# Saturation current of a square-law transistor with source resistance

## Statement

An n-channel SOI transistor has a resistance $R_s>0$ between its external source terminal and the source end of its gated channel. The external source terminal is the zero of potential. The applied gate overdrive is $V=V_G-V_T>0$, and the current $I$ is counted positive from drain to source. In saturation the current obeys

$$I=\frac{\beta}{2}\,(V-IR_s)^2,\qquad V-IR_s\ge 0,\qquad \beta>0 .$$

These conditions have exactly one solution,

$$\boxed{\,I=\frac{1+\beta R_sV-\sqrt{1+2\beta R_sV}}{\beta R_s^2}\,}$$

With $s=\beta R_sV$ and $q=\sqrt{1+2s}$, the same current is

$$I=\frac{\beta V^2}{2}\,\frac{4}{(1+q)^2}.$$

Three consequences are proved below.

1. **Bounds.** The current lies below both $\beta V^2/2$ and $V/R_s$. Its ratio to the first tends to 1 for $s\to0$, and its ratio to the second tends to 1 for $s\to\infty$.
2. **Transconductance.** At fixed $\beta$ and $R_s$, $\;dI/dV=(1-1/q)/R_s$.
3. **Sensitivity.** At fixed $V$, small relative changes of $\beta$ and $R_s$ give
$$\frac{dI}{I}=\frac1q\,\frac{d\beta}{\beta}-\left(1-\frac1q\right)\frac{dR_s}{R_s}.$$

## Premises

- The ungated source underlap is ohmic. Its resistance depends neither on the current nor on the gate voltage.
- The threshold voltage $V_T$ is a constant, and the mobile charge per area at channel potential $\phi$ has magnitude $C(V-\phi)$. The last section replaces this charge law by one with a back gate.
- The mobility $\mu$ is constant, and the current flows by drift along the channel.
- Once the drain end of the channel reaches the potential at which the mobile charge vanishes, a higher drain voltage leaves the current unchanged.

If the drain side has a series resistance $R_d$, the drain end of the channel is at $V_D-IR_d$. Saturation then requires $V_D\ge V+IR_d$.

## Smallest model: two elements and one node

The model consists of one underlap resistor and one gated segment, joined at one internal node of potential $u$. The drain has no series resistance. The node potential is the single unknown.

**The resistor.** An underlap of length $L_u$, width $W$ and sheet resistance $R_\square$ has

$$R_s=R_\square\frac{L_u}{W},\qquad I=\frac{u}{R_s}.$$

**The gated segment.** At position $x$ in a channel of length $L$, the drift current is

$$I=W\mu C\,(V-\phi)\,\frac{d\phi}{dx}.$$

The current is the same at every $x$. Integration from the node, where $\phi=u$, to the saturation point, where $\phi=V$, gives

$$IL=W\mu C\int_u^V(V-\phi)\,d\phi=\frac{W\mu C}{2}(V-u)^2 .$$

With $\beta=\mu CW/L$ this is $I=(\beta/2)(V-u)^2$. Since $u=IR_s$, the two elements together reproduce the equation of the statement.

**Closed solution at the node.** Let $y=V-u$ be the internal overdrive. Equality of the two currents reads

$$\frac{V-y}{R_s}=\frac{\beta}{2}y^2
\quad\Longleftrightarrow\quad
\frac{\beta R_s}{2}y^2+y-V=0 .$$

The product of the two roots is $-2V/(\beta R_s)<0$, so one root is positive and the other negative. The magnitude $Cy$ of the mobile charge at the node cannot be negative, which selects the positive root:

$$y=\frac{\sqrt{1+2\beta R_sV}-1}{\beta R_s},\qquad I=\frac{V-y}{R_s}.$$

**Numbers.** The model transistor has $W=$ 500 nm, $L=$ 100 nm and $L_u=$ 20 nm. The assumed parameters are a mobility of 200 cm²/(V s), a gate capacitance of 0.025 F/m² and an underlap sheet resistance of 25000 Ω per square. They give

- $\beta=$ 2.50 mA/V²,
- $R_s=$ 1000 Ω.

The drain is held at 1.2 V, which exceeds each overdrive in the table, so the model is saturated in every row. The third column comes from the node solution, $(V-y)/R_s$. The fourth comes from the boxed formula.

| $V$ (V) | $y$ (V) | $I$, node solution (mA) | $I$, general statement (mA) |
|---|---|---|---|
| 0.25 | 0.200 | 0.0500 | 0.0500 |
| 0.6 | 0.400 | 0.200 | 0.200 |
| 1.05 | 0.600 | 0.450 | 0.450 |

The agreement is an identity. Substitution of $y$ into $I=(V-y)/R_s$ gives

$$I=\frac{V}{R_s}-\frac{\sqrt{1+2\beta R_sV}-1}{\beta R_s^2}
=\frac{1+\beta R_sV-\sqrt{1+2\beta R_sV}}{\beta R_s^2}.$$

## Proof of the general statement

**Existence and uniqueness.** Under the condition $V-IR_s\ge0$, the square root of the current equation is

$$\sqrt{\frac{2I}{\beta}}=V-IR_s
\quad\Longleftrightarrow\quad
V=IR_s+\sqrt{\frac{2I}{\beta}} .$$

The right-hand side of the last equation is continuous and strictly increasing in $I$. It runs from zero at $I=0$ to infinity. Each $V>0$ therefore belongs to exactly one current.

**Value.** Expansion of the square in the original equation and multiplication by 2 give

$$\beta R_s^2I^2-2(1+\beta R_sV)I+\beta V^2=0 .$$

One quarter of the discriminant is

$$(1+\beta R_sV)^2-\beta^2R_s^2V^2=1+2\beta R_sV=q^2 ,$$

so the two candidates are

$$I_\pm=\frac{1+s\pm q}{\beta R_s^2}.$$

Their internal overdrives follow from $V=s/(\beta R_s)$:

$$V-I_\pm R_s=\frac{-1\mp q}{\beta R_s}.$$

Because $q>1$, this is positive for $I_-$ and negative for $I_+$. Hence $I_-$ is the solution, as stated.

At $V=$ 0.6 V the model's rejected candidate is $I_+=$ 1.80 mA. It would put the internal overdrive at −1.20 V. The square removes the sign of the overdrive, so $I_+$ satisfies the quadratic equation but violates the condition.

**Second form.** Since $s=(q^2-1)/2$, the numerator of $I_-$ is

$$1+s-q=\frac{(q-1)^2}{2}.$$

Also $q-1=2s/(q+1)$. Therefore

$$I=\frac{(q-1)^2}{2\beta R_s^2}
=\frac{2s^2}{\beta R_s^2(1+q)^2}
=\frac{2\beta V^2}{(1+q)^2}.$$

## Proof of the consequences

**Bounds.** For $V>0$ the solution has $0<y<V$. From $I=(\beta/2)y^2$ follows $I<\beta V^2/2$, and from $I=(V-y)/R_s$ follows $I<V/R_s$. The ratios to these two bounds are

$$\frac{I}{\beta V^2/2}=\frac{4}{(1+q)^2},\qquad
\frac{IR_s}{V}=\frac{2s}{(1+q)^2}.$$

The first tends to 1 for $s\to0$, with the expansion $1-s+O(s^2)$. The second tends to 1 for $s\to\infty$, because $q^2=1+2s$.

The current relative to $\beta V^2/2$ and the current relative to $V/R_s$ are plotted against $s$, which alone determines both ratios. The first ratio falls from near 1 as $s$ grows, while the second rises towards 1. They cross at $s=2$, where the two bounds are equal and the current is only 0.382 of either.

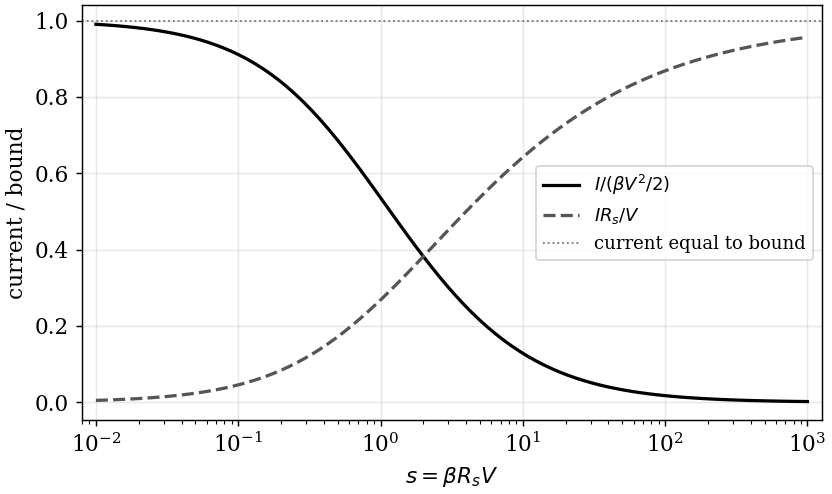

At $V=$ 0.6 V the model has $s=$ 1.50. Its current of 0.200 mA lies below the bounds $\beta V^2/2=$ 0.450 mA and $V/R_s=$ 0.600 mA.

**Transconductance.** Differentiation of the boxed formula with respect to $V$ gives

$$\frac{dI}{dV}=\frac{1}{\beta R_s^2}\left(\beta R_s-\frac{\beta R_s}{q}\right)
=\frac{1}{R_s}\left(1-\frac1q\right).$$

The node solution gives $q=1+\beta R_sy$, so the reciprocal is

$$\left(\frac{dI}{dV}\right)^{-1}=R_s+\frac{1}{\beta y}.$$

The source resistance thus adds to the reciprocal transconductance of the gated segment, taken at the internal overdrive. At $V=$ 0.6 V the model gives $dI/dV=$ 0.500 mA/V. With the resistor replaced by a perfect conductor, the value at the same applied overdrive is $\beta V=$ 1.50 mA/V.

**Sensitivity.** At fixed $V$, the differential of $V=IR_s+\sqrt{2I/\beta}$ is

$$0=IR_s\left(\frac{dI}{I}+\frac{dR_s}{R_s}\right)+\frac y2\left(\frac{dI}{I}-\frac{d\beta}{\beta}\right).$$

Here $\sqrt{2I/\beta}=y$ was used. Since $IR_s=\beta R_sy^2/2$, the ratio of the two weights is $2IR_s/y=\beta R_sy=q-1$. Division by $y/2$ gives

$$q\,\frac{dI}{I}=\frac{d\beta}{\beta}-(q-1)\frac{dR_s}{R_s},$$

which is the stated formula after division by $q$.

For a change of underlap length alone, $dR_s/R_s=dL_u/L_u$. At $V=$ 0.6 V the model's current then falls, to first order, by 2.50 percent per nanometre of added underlap.

## The same solution with a back gate

Let a back gate at fixed potential couple to the channel sheet through a capacitance $C_b$ per area. Define $V$ as the front-gate overdrive at $\phi=0$ for this back-gate potential. Raising $\phi$ now removes charge through both capacitances, so the magnitude of the mobile charge per area is

$$C(V-\phi)-C_b\phi=C(V-n\phi),\qquad n=1+\frac{C_b}{C}.$$

The charge vanishes at $\phi=V/n$. The channel integral becomes

$$I=\beta\int_u^{V/n}(V-n\phi)\,d\phi=\frac{\beta}{2n}(V-nu)^2,\qquad u=IR_s .$$

Multiplication by $n$ and the substitution $J=nI$ give

$$J=\frac{\beta}{2}(V-JR_s)^2,\qquad V-JR_s\ge0 .$$

This is the original problem for $J$. The current with the back gate is therefore the boxed expression divided by $n$, at the same $\beta$, $R_s$ and $V$:

$$I=\frac{1+\beta R_sV-\sqrt{1+2\beta R_sV}}{n\,\beta R_s^2}.$$

With an assumed ratio $C_b/C=$ 0.1, the model current at $V=$ 0.6 V is 0.182 mA.